\section*{Threshold of a recessed MIS-HEMT: what if the barrier is charged?}

The threshold voltage of a Ga-polar GaN MIS-HEMT (metal, dielectric, nitride barrier, GaN channel) is a sum of interface and bulk terms:
\begin{equation}
V_{th}^{(0)}=\phi_b-\frac{\Delta E_c}{q}-\frac{\sigma t_b}{\varepsilon_b}-\frac{(qN_{if}-|P_{GaN}|)\,t_{ox}}{\varepsilon_{ox}}-\frac{q n_{ox}t_{ox}^2}{2\varepsilon_{ox}} .
\label{eq:base}
\end{equation}
This page examines one assumption behind it: \emph{the barrier contains no charge between its two faces}. A fluorine-implanted barrier, modelled here as a barrier with a fixed negative charge sheet, violates it. The sheet adds a term to $V_{th}$ and changes how $V_{th}$ responds to dielectric thickness and to recess depth.

\subsection*{Conventions}

\begin{itemize}
\item The coordinate $z$ runs from the gate metal ($z=0$) towards the substrate. The dielectric has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$; the barrier under the gate has thickness $t_b$ and permittivity $\varepsilon_b$.
\item $q>0$ is the elementary charge. $N_{if}$ is the density of positive fixed charges at the dielectric/barrier interface, per area. $n_{ox}$ is the density of positive fixed charges in the dielectric, per volume, taken as uniform.
\item In the Ga-polar stack treated here, the polarizations of barrier and GaN point towards the substrate, with magnitudes $|P_b|>|P_{GaN}|$. They enter as bound sheet charges, and $D=\varepsilon E$ is the displacement produced by all sheets, bound and fixed.
\item $\phi_b$ is the metal/dielectric barrier height in volts. $\Delta E_c$ is the conduction-band edge of the dielectric minus that of GaN, summed over the two interfaces.
\item Threshold is the gate voltage, relative to the channel, at which the GaN band edge at the barrier meets the Fermi level. The electron sheet charge and the field in the GaN are set to zero there.
\end{itemize}

A bound sheet charge equals the polarization on the gate side minus that on the substrate side. The dielectric/barrier interface therefore carries $-|P_b|$, and the barrier/GaN interface carries
\begin{equation}
\sigma=|P_b|-|P_{GaN}|>0 .
\end{equation}

\subsection*{Where the assumption enters}

Start in the GaN, where $D=0$, and move towards the gate. Gauss's law says that $D$ on the substrate side of a sheet exceeds $D$ on the gate side by the sheet charge. Just above the barrier/GaN interface this gives $D=-\sigma$.

Now comes the assumption. With no charge inside the barrier, $D$ keeps this value up to the dielectric:
\begin{equation}
D_b=-\sigma \quad\text{throughout the barrier.}
\label{eq:flat}
\end{equation}
Crossing the upper interface, with its charge $qN_{if}-|P_b|$, gives the displacement at the lower end of the dielectric:
\begin{equation}
D_{ox}(t_{ox})=-\sigma-(qN_{if}-|P_b|)=|P_{GaN}|-qN_{if}.
\label{eq:dox}
\end{equation}
Inside the dielectric, the uniform charge changes the displacement linearly:
\begin{equation}
D_{ox}(z)=|P_{GaN}|-qN_{if}-qn_{ox}(t_{ox}-z).
\end{equation}

The gate voltage follows from the band edge. Put the channel Fermi level at zero energy. The metal Fermi level is then at $-qV_G$, and the dielectric band edge at the metal is at $-qV_G+q\phi_b$. Along $z$ the edge rises by $qE\,dz$, and the interfaces lower it by $\Delta E_c$ in total. Requiring the GaN edge to arrive at zero gives
\begin{equation}
V_{th}=\phi_b-\frac{\Delta E_c}{q}+\int_0^{t_{ox}+t_b}E\,dz .
\label{eq:walk}
\end{equation}
Inserting the fields above gives Eq.~\eqref{eq:base}.

The assumption was used \emph{twice}: in the voltage across the barrier, through Eq.~\eqref{eq:flat}, and in the displacement handed on to the dielectric, through Eq.~\eqref{eq:dox}. A correction must repair both places.

\subsection*{Dropping the assumption}

Let $u$ be the depth below the dielectric/barrier interface, and let the barrier hold fixed negative charge of density $-qn_F(u)$. Its areal density and mean depth are
\begin{equation}
N_F=\int_0^{t_b}n_F\,du,\qquad s=\frac{1}{N_F}\int_0^{t_b}u\,n_F\,du .
\end{equation}
All other charges are held fixed, and no fluorine is placed in the GaN. Gauss's law, again followed from the GaN towards the gate, now gives
\begin{equation}
D_b(u)=-\sigma+q\int_u^{t_b}n_F(u')\,du' .
\label{eq:newdb}
\end{equation}
The charge lying deeper than $u$ makes $D_b$ less negative. At the top of the barrier the increase has reached $qN_F$, and it persists through the whole dielectric.

The extra barrier voltage is a double integral. A charge at depth $u'$ contributes to the field at every $u<u'$, that is, over a length $u'$. Exchanging the order of integration gives
\begin{equation}
\frac{q}{\varepsilon_b}\int_0^{t_b}\!du\int_u^{t_b}\!n_F(u')\,du'
=\frac{q}{\varepsilon_b}\int_0^{t_b}\!u'\,n_F(u')\,du'=\frac{qN_Fs}{\varepsilon_b}.
\end{equation}
The extra dielectric voltage is $qN_Ft_{ox}/\varepsilon_{ox}$. Their sum is the correction:
\begin{equation}
\boxed{\;\Delta V_F=qN_F\left(\frac{t_{ox}}{\varepsilon_{ox}}+\frac{s}{\varepsilon_b}\right),\qquad V_{th}=V_{th}^{(0)}+\Delta V_F\;}
\label{eq:corr}
\end{equation}

Three consequences follow.
\begin{enumerate}
\item The shift is positive: negative charge in the barrier must be offset by a more positive gate.
\item The shift is linear in $N_F$. Under the stated premises there is no second-order term, because each step from charge to voltage is linear.
\item The shape of the profile enters through $N_F$ and $s$ alone. A thin sheet at depth $s$ and a broad profile with the same areal density and mean depth give the same threshold, as long as no fluorine is etched away.
\end{enumerate}

\subsection*{How the design rules change}

\paragraph{Dielectric thickness.} Differentiating the corrected threshold gives
\begin{equation}
\frac{\partial V_{th}}{\partial t_{ox}}=\frac{|P_{GaN}|-q(N_{if}-N_F)-qn_{ox}t_{ox}}{\varepsilon_{ox}} .
\label{eq:tslope}
\end{equation}
With bulk charge neglected and $N_F=0$, a thicker dielectric raises $V_{th}$ if $qN_{if}<|P_{GaN}|$. With fluorine the condition is $q(N_{if}-N_F)<|P_{GaN}|$.

\paragraph{Recess above the sheet.} Etch the barrier by a depth $r$ before depositing the dielectric, keeping $N_{if}$ and the polarizations fixed. For a thin sheet and $r<s$, the sheet survives, but both $t_b$ and the depth of the sheet below the dielectric shrink by $r$. Hence
\begin{equation}
\frac{\partial V_{th}}{\partial r}=\frac{\sigma-qN_F}{\varepsilon_b}\qquad(r<s).
\label{eq:rslope}
\end{equation}
Without fluorine the slope is $\sigma/\varepsilon_b$, so a recess raises $V_{th}$. If $qN_F>\sigma$, the sign reverses: the etch removes a layer in which the field points towards the substrate and supports a positive gate voltage.

\paragraph{Recess through the sheet.} At $r=s$ the etch removes the sheet. The barrier part of $\Delta V_F$ has by then shrunk to zero, but the dielectric part has not, so the threshold drops by
\begin{equation}
\delta V=\frac{qN_Ft_{ox}}{\varepsilon_{ox}} .
\label{eq:step}
\end{equation}
Beyond this point the slope is $\sigma/\varepsilon_b$ again.

\subsection*{Size of the correction in a model device}

All parameters in this table are assumed values of a model stack. Areal densities are in $\mathrm{nm^{-2}}$, with $1\,\mathrm{nm^{-2}}=10^{14}\,\mathrm{cm^{-2}}$.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
$t_{ox}$, $t_b$ & $10$ nm, $20$ nm\\
$\varepsilon_{ox}/\varepsilon_0$, $\varepsilon_b/\varepsilon_0$ & $9$, $10$\\
$\phi_b$, $\Delta E_c$ & $3.0$ V, $2.0$ eV\\
$\sigma/q$, $|P_{GaN}|/q$ & $0.08$, $0.20$ $\mathrm{nm^{-2}}$\\
$N_{if}$ & $0.23$ $\mathrm{nm^{-2}}$\\
$n_{ox}$ & $0.0005$ $\mathrm{nm^{-3}}$\\
$N_F$, at depth $s$ & $0.10$ $\mathrm{nm^{-2}}$, $8$ nm\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:base}, which ignores the sheet, gives $V_{th}^{(0)}=-2.55$ V. The correction has two parts:
\begin{equation}
\frac{qN_Ft_{ox}}{\varepsilon_{ox}}=2.01\ \mathrm{V},\qquad
\frac{qN_Fs}{\varepsilon_b}=1.45\ \mathrm{V}.
\end{equation}
Together they give $\Delta V_F=3.46$ V, and the corrected threshold is $V_{th}=0.910$ V. In this model the correction exceeds the magnitude of the uncorrected threshold, and the device changes from normally on to normally off. The larger part arises in the dielectric, although the charge sits in the barrier.

Setting $V_{th}=0$ in Eq.~\eqref{eq:corr} gives the areal density at which the device changes type:
\begin{equation}
N_F^{*}=\frac{-V_{th}^{(0)}}{q\,(t_{ox}/\varepsilon_{ox}+s/\varepsilon_b)}=0.0737\ \mathrm{nm^{-2}} .
\end{equation}

The slopes for the unrecessed stack also change sign:

\begin{center}
\begin{tabular}{lcc}
\hline
Slope in mV/nm & Without sheet & With sheet\\
\hline
$\partial V_{th}/\partial t_{ox}$ & $-70.4$ & $131$\\
$\partial V_{th}/\partial r$ & $145$ & $-36.2$\\
\hline
\end{tabular}
\end{center}

A recess of $4$ nm shows the effect. The uncorrected formula predicts a threshold change of $0.579$ V; with the sheet, the change is $-0.145$ V. If the etch continues, $V_{th}$ reaches $0.620$ V just before the sheet is removed and $-1.39$ V just after.

\subsection*{A recess into a broad profile}

A thin sheet gives an abrupt drop. For a distributed profile, the recess leaves the fluorine between the original depths $r$ and $t_b$. With $t_b$ still denoting the unrecessed thickness, the threshold is
\begin{equation}
V_{th}(r)=V_{th}^{(0)}+\frac{\sigma r}{\varepsilon_b}+q\int_r^{t_b}n_F(u)\left[\frac{t_{ox}}{\varepsilon_{ox}}+\frac{u-r}{\varepsilon_b}\right]du .
\label{eq:broad}
\end{equation}
Differentiation acts on the lower limit and on the bracket:
\begin{equation}
\frac{dV_{th}}{dr}=\frac{1}{\varepsilon_b}\left[\sigma-q\int_r^{t_b}n_F\,du\right]-\frac{q\,n_F(r)\,t_{ox}}{\varepsilon_{ox}} .
\end{equation}
The first term is Eq.~\eqref{eq:rslope} with the remaining fluorine in place of the full areal density. The second is the step of Eq.~\eqref{eq:step}, spread over the width of the profile.

As an example, take the assumed profile $n_F(u)=12N_F\,u(t_b-u)^2/t_b^4$. It integrates to $N_F$ and has mean depth $2t_b/5$, which equals the depth $s$ in the table. Before any recess it therefore gives the same $V_{th}$ as the sheet. After a recess of depth $s$, a fraction $0.475$ of the fluorine remains and $V_{th}=-0.135$ V. This lies between the two thin-sheet values on either side of the step.

How does the threshold change as the recess cuts into the fluorine? The plot shows $V_{th}$ against $r$ for the thin sheet, the broad profile and a barrier without fluorine, with $t_{ox}=10$ nm, an unrecessed barrier of 20 nm and, for both fluorine distributions, $N_F=0.10$ $\mathrm{nm^{-2}}$ before the recess. The thin sheet gives an abrupt drop onto the fluorine-free line at $r=s$, whereas the broad profile gives a gradual fall, followed by a rise that approaches the same line.

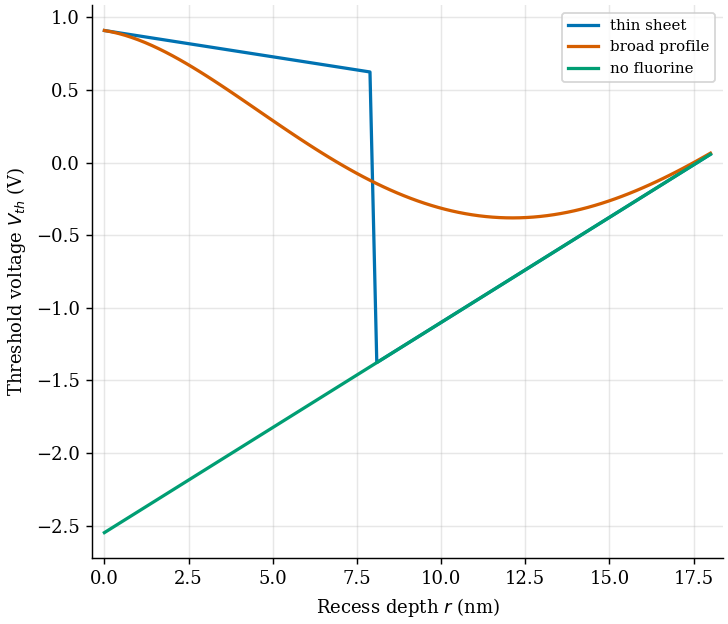

\subsection*{A trap when reading data}

It is tempting to keep Eq.~\eqref{eq:base} and absorb the fluorine into an apparent interface density $N_{if}-N_F$. This reproduces the thickness slope in Eq.~\eqref{eq:tslope}. It misses the term $qN_Fs/\varepsilon_b$, however, so the threshold comes out too low by $1.45$ V in the model device. It also leaves the recess slope at $\sigma/\varepsilon_b$, which has the wrong sign here. The replacement is correct for $s=0$, when the sheet lies at the interface.

The two slopes together separate the charges. For a thin sheet and a recess that stays above it, Eqs.~\eqref{eq:rslope} and \eqref{eq:tslope} give
\begin{align}
qN_F&=\sigma-\varepsilon_b\,\frac{\partial V_{th}}{\partial r},\\
qN_{if}&=|P_{GaN}|+qN_F-qn_{ox}t_{ox}-\varepsilon_{ox}\,\frac{\partial V_{th}}{\partial t_{ox}} .
\end{align}
This requires $\sigma$, $|P_{GaN}|$ and $n_{ox}$ to be known, and $N_{if}$ to be the same in all compared devices.

\subsection*{Is the barrier free of electrons at threshold?}

The correction counts fixed charge and no electrons in the barrier. The position of the band edge provides a check. Let $\delta_b$ be the conduction-band edge of the barrier minus that of GaN at their interface. Following the field upwards from the channel gives, at the top of the unrecessed barrier,
\begin{equation}
E_{c,b}(u=0)=\delta_b+\frac{q}{\varepsilon_b}\left(\sigma t_b-qN_Fs\right).
\end{equation}
For an assumed $\delta_b=0.3$ eV this is $1.75$ eV above the Fermi level. At the sheet the edge is at $\delta_b+q\sigma(t_b-s)/\varepsilon_b$, which is also above $\delta_b$. Since the edge is linear between these points, it lies at least $\delta_b$ above the Fermi level everywhere in the barrier. The sheet does not pull the barrier's conduction band down to the Fermi level at threshold.

\subsection*{Summary}

Equation~\eqref{eq:base} assumes a constant displacement across the barrier. Fixed negative charge inside it adds $qN_F(t_{ox}/\varepsilon_{ox}+s/\varepsilon_b)$ to the threshold. For a recess above a thin sheet, $\sigma$ in the recess slope becomes $\sigma-qN_F$; in the thickness slope, $N_{if}$ becomes $N_{if}-N_F$. These results hold for fixed charges and polarizations, uniform permittivities, no mobile charge in the barrier or dielectric, and zero field in the GaN at threshold.